## Virial theorem for isolated chiral skyrmions

An isolated skyrmion in a film with exchange, Dzyaloshinskii–Moriya interaction (DMI) and a local potential obeys a fixed ratio between two of its three energies. The ratio follows from the energy under a change of size, and independently from the balance of stresses in the film.

### Energy, conventions and statement

The film is infinite, homogeneous and of thickness $t$. The unit vector $\mathbf m(x,y)$ gives the direction of the magnetization and does not vary across the thickness. Indices $i,k$ run over $x,y$, and repeated indices are summed. The energy relative to the uniform state $\mathbf m=\hat{\mathbf z}$ is

$$
E[\mathbf m]=t\int f\,d^2x,\qquad f=e_{\rm ex}+e_D+e_V,\qquad e_V=V(\mathbf m),
$$

$$
e_{\rm ex}=A\,\partial_k\mathbf m\cdot\partial_k\mathbf m,\qquad
e_D=\mathbf D_k\cdot(\mathbf m\times\partial_k\mathbf m),\qquad
\mathbf D_k=D\,\hat{\mathbf z}\times\hat{\mathbf e}_k .
$$

Here $A>0$. Written out, the interfacial DMI density is

$$
e_D=D\left[m_z(\partial_xm_x+\partial_ym_y)-m_x\partial_xm_z-m_y\partial_ym_z\right].
$$

The potential contains perpendicular anisotropy and the Zeeman energy in a field $B$ along $+\hat{\mathbf z}$:

$$
V=K(1-m_z^2)+MB(1-m_z),\qquad K\ge0,\quad MB>0 .
$$

It vanishes in the uniform state. There is no nonlocal magnetostatic term.

An isolated skyrmion is a smooth field with nonzero winding number that approaches $\hat{\mathbf z}$ at large distance $r$. The difference $\mathbf m-\hat{\mathbf z}$ and the first and second derivatives of $\mathbf m$ are taken to decay exponentially, so all three energy integrals converge. The skyrmion is stationary if the first variation of $E$ vanishes for every smooth, exponentially decaying variation $\delta\mathbf m$ with $\mathbf m\cdot\delta\mathbf m=0$.

With $E_{\rm ex}$, $E_D$ and $E_V$ the integrals of the three densities times $t$, the theorem reads

$$
\boxed{E_D=-2E_V}
$$

### First derivation: change of size

Let $\mathbf m(\mathbf x)$ be a stationary skyrmion. Define the family of stretched fields

$$
\mathbf m_\lambda(\mathbf x)=\mathbf m(\mathbf x/\lambda),\qquad \lambda>0 .
$$

A value $\lambda>1$ enlarges the texture. Each member has unit length and the same limit at infinity.

Substitute $\mathbf x=\lambda\mathbf y$ in the energy. The area element gives $d^2x=\lambda^2d^2y$, and each derivative gives a factor $1/\lambda$. The exchange density has two derivatives, the DMI density has one, and the potential has none. Hence

$$
E_{\rm ex}(\lambda)=\lambda^{2-2}E_{\rm ex},\qquad
E_D(\lambda)=\lambda^{2-1}E_D,\qquad
E_V(\lambda)=\lambda^{2}E_V ,
$$

and the total energy is a polynomial in $\lambda$:

$$
E(\lambda)=E_{\rm ex}+\lambda E_D+\lambda^2E_V .
$$

The next step connects this polynomial to stationarity. The rate of change of the field at $\lambda=1$ is

$$
\left.\frac{\partial\mathbf m_\lambda}{\partial\lambda}\right|_{\lambda=1}=-x_k\partial_k\mathbf m .
$$

This is an allowed variation. It is perpendicular to $\mathbf m$, because differentiating $\mathbf m\cdot\mathbf m=1$ gives $\mathbf m\cdot\partial_k\mathbf m=0$. It also decays exponentially, since the factor $x_k$ grows as a first power. By the chain rule, $E'(1)$ is the first variation of $E$ in this direction, and it vanishes:

$$
0=E'(1)=E_D+2E_V .
$$

This is the theorem.

### Second derivation: balance of stresses

This route starts from the field equation and uses no family of stretched fields. Define

$$
\boldsymbol\pi_k=\frac{\partial f}{\partial(\partial_k\mathbf m)}=2(A\,\partial_k\mathbf m)+\mathbf D_k\times\mathbf m,\qquad
\mathbf g=\frac{\partial f}{\partial\mathbf m}-\partial_k\boldsymbol\pi_k .
$$

The DMI part of $\boldsymbol\pi_k$ follows from $\mathbf D_k\cdot(\mathbf m\times\partial_k\mathbf m)=\partial_k\mathbf m\cdot(\mathbf D_k\times\mathbf m)$.

**Field equation.** Integration by parts gives $\delta E=t\int\mathbf g\cdot\delta\mathbf m\,d^2x$, as the boundary term vanishes with $\delta\mathbf m$. Because $\delta\mathbf m$ is arbitrary apart from being perpendicular to $\mathbf m$, stationarity requires

$$
\mathbf g=\nu\,\mathbf m
$$

with some scalar function $\nu(\mathbf x)$.

**Stress tensor.** Introduce

$$
T_{ik}=f\,\delta_{ik}-\partial_i\mathbf m\cdot\boldsymbol\pi_k .
$$

The density $f$ depends on position through $\mathbf m$ and its derivatives, so

$$
\partial_if=\partial_i\mathbf m\cdot\frac{\partial f}{\partial\mathbf m}+\partial_i\partial_k\mathbf m\cdot\boldsymbol\pi_k .
$$

The divergence of the tensor is therefore

$$
\begin{aligned}
\partial_kT_{ik}
&=\partial_if-\partial_i\partial_k\mathbf m\cdot\boldsymbol\pi_k-\partial_i\mathbf m\cdot\partial_k\boldsymbol\pi_k\\
&=\partial_i\mathbf m\cdot\mathbf g .
\end{aligned}
$$

For a stationary state the right side is $\nu\,\partial_i\mathbf m\cdot\mathbf m=0$. The stress is divergence-free at every point.

**Trace.** In two dimensions the trace of $\delta_{ik}$ is two. Moreover,

$$
\partial_i\mathbf m\cdot\boldsymbol\pi_i=2e_{\rm ex}+e_D ,
$$

so that

$$
T_{ii}=2(e_{\rm ex}+e_D+e_V)-(2e_{\rm ex}+e_D)=e_D+2e_V .
$$

The exchange density cancels point by point.

**Integration.** Since $\partial_kT_{ik}=0$, the trace is itself a divergence, $T_{ii}=\partial_k(x_iT_{ik})$. On a disc of radius $R$ with outward normal $\mathbf n$, the divergence theorem and $x_i=Rn_i$ on the edge give

$$
\int_{r<R}(e_D+2e_V)\,d^2x=R\oint_{r=R}n_iT_{ik}n_k\,ds .
$$

The edge has length $2\pi R$, so the right side is bounded by $2\pi R^2$ times the largest normal stress on the circle. Each term of $T_{ik}$ decays exponentially, and the right side tends to zero as $R\to\infty$. Multiplication by $t$ gives $E_D+2E_V=0$.

### What each route assumes

Both routes use an infinite homogeneous film, local energy densities with the stated numbers of derivatives, and a texture that decays to the uniform state.

**Change of size.** This route needs finite energies, a differentiable energy along the stretched family, and stationarity in the single direction $-x_k\partial_k\mathbf m$. It does not need the field equation at each point. The relation therefore also holds for a trial texture whose size alone has been made stationary.

**Balance of stresses.** This route needs the field equation at every point, hence second derivatives of $\mathbf m$, and the vanishing of the edge term. In return it gives a relation for every finite disc.

The edge term shows why a decay condition is required. Take the axisymmetric field $\mathbf m=\sin\theta(r)\,\hat{\mathbf r}+\cos\theta(r)\,\hat{\mathbf z}$. The DMI part of its normal stress is $D\sin\theta\cos\theta/r$. If $\theta$ approached $c/r$ at large $r$, the DMI part of the edge term would tend to

$$
2\pi R^2\,\frac{D}{R}\,\sin\frac cR\cos\frac cR\;\longrightarrow\;2\pi Dc ,
$$

which is not zero for $Dc\neq0$. Exponential decay removes this contribution.

### Consequences

**Sign of the DMI energy.** The potential factorizes as

$$
V=(1-m_z)\left[K(1+m_z)+MB\right]\ge MB(1-m_z)\ge0 .
$$

It vanishes only at $m_z=1$. A skyrmion is not uniform, so $E_V>0$ and $E_D<0$.

**Total energy and size stability.** Elimination of $E_D$ gives

$$
E=E_{\rm ex}-E_V,\qquad E(\lambda)-E(1)=E_V(\lambda-1)^2 .
$$

Every uniform stretching or shrinking of a stationary skyrmion raises its energy. This statement concerns dilation and does not establish stability against other deformations.

**Absence of skyrmions without DMI.** For $D=0$ the theorem requires $E_V=0$. Since $V$ is continuous and nonnegative, it must then vanish everywhere, so $\mathbf m=\hat{\mathbf z}$ everywhere. Exchange together with this potential therefore admits no stationary isolated skyrmion within the stated premises. If $V$ is absent as well, the theorem reads $0=0$ and excludes nothing.

**Other length-setting terms.** Let further local terms be present whose densities contain $n$ derivatives, with convergent energies $E_n$. Each scales as $\lambda^{2-n}$, and the first route gives

$$
E_D+2E_V+\sum_n(2-n)E_n=0 .
$$

For example, a density $C|\partial_k\partial_k\mathbf m|^2$ with $C>0$ has $n=4$. Without DMI the condition becomes $E_V=E_4$, which a nonuniform texture can satisfy. Such a term removes the obstruction, but the condition is necessary and does not prove that a solution exists.

### A profile that solves its field equation

The theorem can be tested on a solution built backwards, by choosing the profile first and the potential afterwards. For the axisymmetric field above, the energy is

$$
E=2\pi t\int_0^\infty\left[A\left(\theta'^2+\frac{\sin^2\theta}{r^2}\right)+D\left(\theta'+\frac{\sin\theta\cos\theta}{r}\right)+V(\theta)\right]r\,dr ,
$$

and its radial field equation is

$$
\frac12\,\frac{dV}{d\theta}=A\left(\theta''+\frac{\theta'}{r}-\frac{\sin\theta\cos\theta}{r^2}\right)+\frac{D\sin^2\theta}{r}.
$$

Choose

$$
\theta(r)=4\arctan e^{-r/\ell}.
$$

This angle falls strictly from $\pi$ at the centre to $0$ at infinity. Each $\theta$ thus belongs to one $r$, and the field equation defines a potential $V(\theta)$ with $V(0)=0$. For this test it replaces the anisotropy and Zeeman potential. Stretching keeps the field axisymmetric, so the radial equation suffices for the first route.

Integration by parts expresses the potential energy through $dV/d\theta$:

$$
E_V=-\pi t\int_0^\infty r^2\,\frac{dV}{d\theta}\,\theta'\,dr .
$$

For an assumed ratio $D\ell/A=$ 1.5, numerical integration gives $E_V/(2\pi tA)=$ 2.2479 and $E_D/(2\pi tA)=$ −4.4958. The second number is minus twice the first, as the theorem demands.

### A model film at 2 T

As a model for PdFe on iridium at 2 T, take a film with the following assumed parameters:

- exchange stiffness $A=$ 2 × 10⁻¹² J/m
- DMI constant $D=$ 4 × 10⁻³ J/m²
- anisotropy constant $K=$ 2.5 × 10⁶ J/m³
- magnetization $M=$ 1.1 × 10⁶ A/m
- thickness $t=$ 0.4 nm

The results below belong to this model.

Return to the anisotropy and Zeeman potential, and use $\theta=4\arctan e^{-r/\ell}$ as a trial profile. It is not claimed to solve the field equation with this potential. Its length $\ell$ is the one free parameter.

With $u=r/\ell$, the profile satisfies

$$
\theta'(u)=-\frac{2}{\cosh u},\qquad \sin\theta=\frac{2\tanh u}{\cosh u},\qquad 1-\cos\theta=\frac{2}{\cosh^2u} .
$$

The energy integrals become

$$
E_{\rm ex}=2\pi tA\,c_{\rm ex},\qquad E_D=-2\pi tD\ell\,c_D,\qquad
E_V=2\pi tS\ell^2 ,
$$

$$
S=\frac{4\ln2+2}{3}K+2MB\ln2 .
$$

The exchange coefficient is

$$
c_{\rm ex}=4\ln2+4\int_0^\infty\frac{\tanh^2u}{u\cosh^2u}\,du .
$$

For the DMI coefficient, integrate the term $u\,\theta'$ by parts:

$$
c_D=\int_0^\infty(\theta-\sin\theta\cos\theta)\,du=4G-\frac{2}{3},\qquad
G=\sum_{n=0}^\infty\frac{(-1)^n}{(2n+1)^2}=\frac{\psi_1(1/4)-\pi^2}{8}.
$$

Here $G$ is Catalan's constant and $\psi_1$ is the trigamma function. The coefficients are $c_{\rm ex}=$ 4.312 and $c_D=$ 2.997.

Stationarity in size, $E_D=-2E_V$, now fixes the length:

$$
\ell=\frac{c_D}{2}\,\frac{D}{S}.
$$

The result is $\ell=$ 0.853 nm. The circle $m_z=0$ has $\theta=\pi/2$, hence $e^{-r/\ell}=\tan(\pi/8)=\sqrt2-1$. Its radius is

$$
R_0=\ell\ln(1+\sqrt2),
$$

which equals 0.752 nm. The energies at this size are as follows.

| Contribution | Energy (meV) |
|---|---:|
| Exchange, $E_{\rm ex}$ | 135.3 |
| DMI, $E_D$ | −160.4 |
| Potential, $E_V$ | 80.21 |
| Total, $E$ | 55.08 |

The total is positive, so this trial texture lies above the uniform state. Stretching it by a factor $\lambda=$ 1.2 costs $E_V(\lambda-1)^2=$ 3.21 meV.

If $D$ is set to zero in the same model, the trial energy becomes $2\pi t(Ac_{\rm ex}+S\ell^2)$. Since $S>0$, it falls steadily as $\ell$ decreases and has no stationary point at any $\ell>0$. The DMI term, linear in $\ell$ and negative, supplies the finite length.

Adding the DMI term to the trial energy for $D=0$ gives the total energy, plotted here against $\ell$ with the film parameters above and the field of 2 T held fixed. Without DMI the energy only falls as $\ell$ decreases, whereas the total has a minimum at $\ell=$ 0.853 nm, marked by the vertical line.

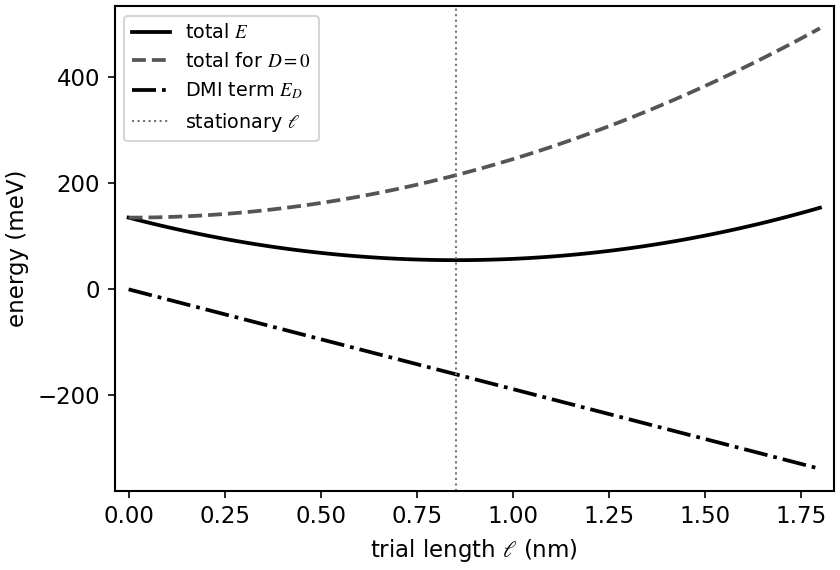

